\section*{Coherent image of an attenuated phase-shift edge}

\textbf{Problem.} A transmission microscope images a straight mask edge at $x=0$. The region $x<0$ is clear. The region $x>0$ transmits the intensity fraction $T=0.06$ with a phase difference $\phi=180^\circ$. A plane wave of wavelength $\lambda=193$ nm illuminates the mask at normal incidence. The circular pupil is centred, uniform and free of aberration, with object-side numerical aperture $\mathrm{NA}=0.6$. Far inside the clear region the image irradiance is $E_c=20$ W/m$^2$.

(a) Find the irradiance at the true edge. (b) Where does a threshold of $E_c/4$ place the edge?

Take scalar imaging and a thin mask, and refer image coordinates to the object plane, upright.

\textbf{Solution.} Scale the clear amplitude to 1, so that the other region has amplitude $\tau=\sqrt{T}\,e^{i\phi}$. The object does not vary along the edge, so the pupil acts through its central section $P(f)$, with $P=1$ for $|f|\le \mathrm{NA}/\lambda$ and $P=0$ beyond. The line response is
\begin{equation}
h(x)=\int P(f)\,e^{2\pi i f x}\,df=\frac{\sin kx}{\pi x},\qquad k=\frac{2\pi\,\mathrm{NA}}{\lambda}.
\end{equation}

\emph{Stop and predict: what share of the amplitude at $x=0$ comes from each side?}

The response is even and its total integral is $P(0)=1$, so each side has weight $1/2$:
\begin{equation}
U(0)=\frac{1+\tau}{2},\qquad
\frac{E(0)}{E_c}=|U(0)|^2=\frac{1+T+2\sqrt{T}\cos\phi}{4}.
\end{equation}

\emph{Predict before calculating: does the phase reversal put this ratio above or below the value for an opaque edge?}

An opaque edge has $T=0$ and gives $1/4$. Here $\cos\phi=-1$, and the ratio is 0.143, which is below $1/4$. Hence
\begin{equation}
E(0)=0.143\times 20\ \mathrm{W/m^2}=2.85\ \mathrm{W/m^2}.
\end{equation}

For part (b), convolve the object with $h$ at a general $x$. With $u=kx$ and $\mathrm{Si}(u)=\int_0^u (\sin s/s)\,ds$, the clear side has weight $1/2-\mathrm{Si}(u)/\pi$ and the other side has weight $1/2+\mathrm{Si}(u)/\pi$. Therefore
\begin{equation}
U(x)=\frac{1+\tau}{2}-\frac{1-\tau}{\pi}\,\mathrm{Si}(u),\qquad \tau=-\sqrt{T}=-0.245.
\end{equation}

\emph{Predict the direction: must you move into the clear or the attenuated region to reach $E_c/4$?}

The threshold requires $U=1/2$ or $U=-1/2$. For $|u|<\pi$, $\sin u/u$ is positive, so $U$ falls steadily with $x$. At $u=\pi$ it has reached −0.356, still above $-1/2$. The one crossing in this interval therefore has $U=1/2$:
\begin{equation}
\mathrm{Si}(u)=\frac{\pi\tau}{2(1-\tau)}=-0.309
\quad\Rightarrow\quad u=-0.311.
\end{equation}
Converting to length,
\begin{equation}
x=\frac{u\lambda}{2\pi\,\mathrm{NA}}
=\frac{(-0.311)(193\ \mathrm{nm})}{2\pi(0.6)}
=-15.9\ \mathrm{nm}.
\end{equation}

Position $x$ runs across the mask edge in the figure, which shows the irradiance $E(x)=E_c|U(x)|^2$ for the attenuated region with $T=0.06$ and $\phi=180^\circ$ and for an opaque one with $T=0$, both at $\lambda=193$ nm, $\mathrm{NA}=0.6$ and $E_c=20$ W/m$^2$. The opaque edge meets the threshold at $x=0$, while the attenuated edge meets it inside the clear region. Beyond the true edge the attenuated curve touches zero, where $U$ changes sign, and then rises again without reaching the threshold.

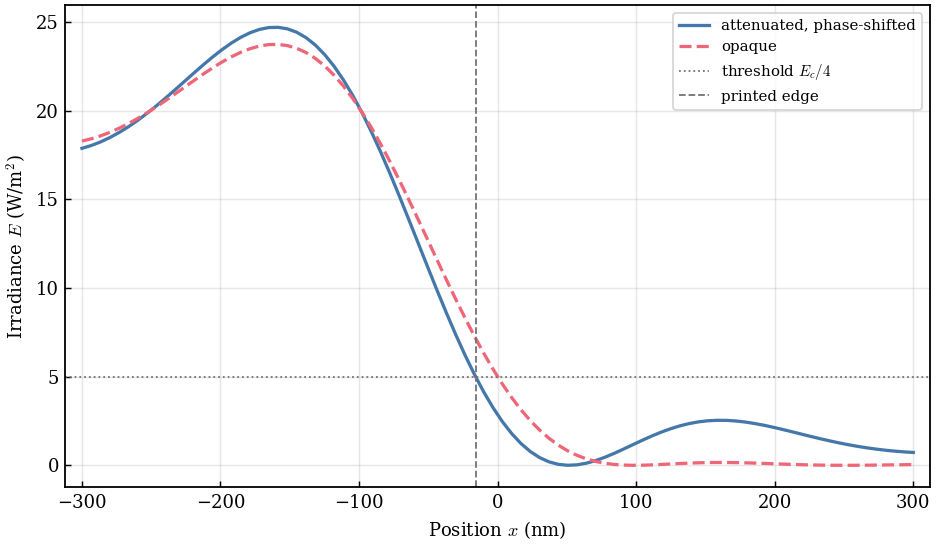

\textbf{Answers.} (a) The irradiance at the true edge is 2.85 W/m$^2$. (b) The threshold places the edge 15.9 nm inside the clear region, so the attenuated region appears wider by this amount at this edge.